A spin-½ nucleus A is coupled to two equivalent spin-½ nuclei B, with resonance frequencies $\nu_A>\nu_B$ and $\delta=\nu_A-\nu_B$. How can the coupling constant $J>0$ be read from the spectrum? When $J\ll\delta$, two spans between lines give it directly: $\nu_1-\nu_4=2J$ and $\nu_6-\nu_8=J$. At stronger coupling the spin states mix, and the exact line positions show that the first span loses just what the second gains, an amount $\varepsilon$. The method averages the two readings, with a weight $w$ that we may set.

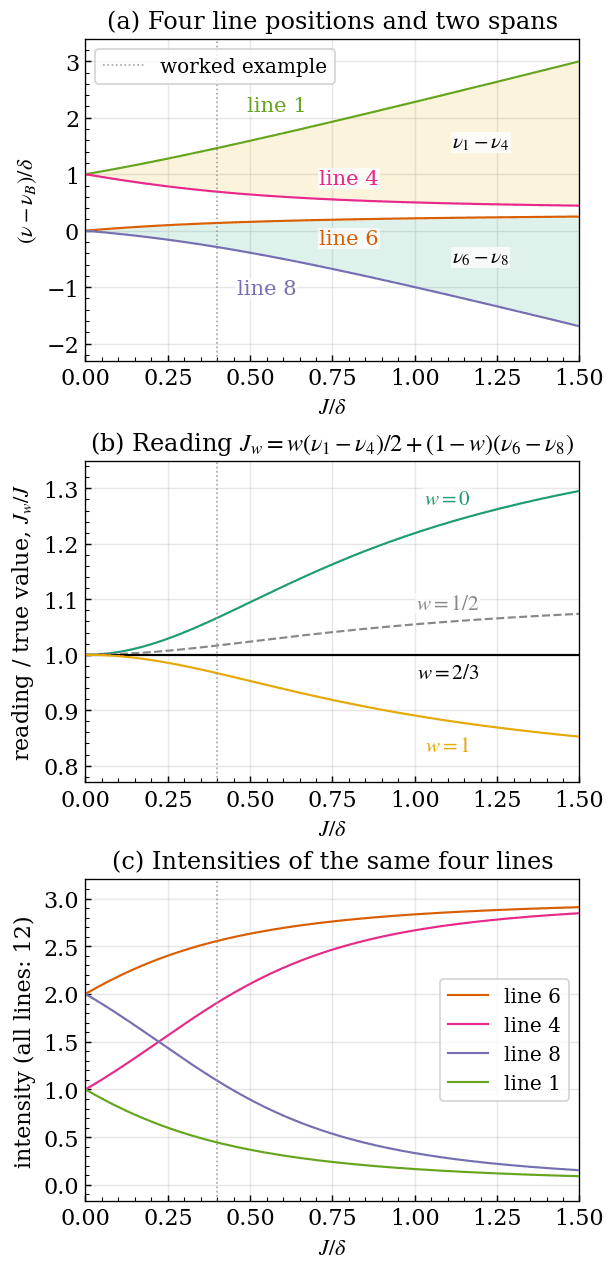

Follow $J/\delta=1$ upwards in panel (b). The yellow curve, which uses only the first span, lies about 0.11 below the true value. Read how far the teal curve, which uses only the second, lies above it. The weights must stand in the inverse ratio of these two distances. The same setting works at every coupling, because

$$J_w=w\left(J-\tfrac{\varepsilon}{2}\right)+(1-w)(J+\varepsilon)=J+\varepsilon\left(1-\tfrac32w\right).$$

The black line therefore stays flat, however large $\varepsilon$ becomes.

Panel (c) shows what this setting demands: all four lines must be found, including the weakest. If that one is lost in noise, $w=0$ still gives a reading, too high by the factor on the teal curve.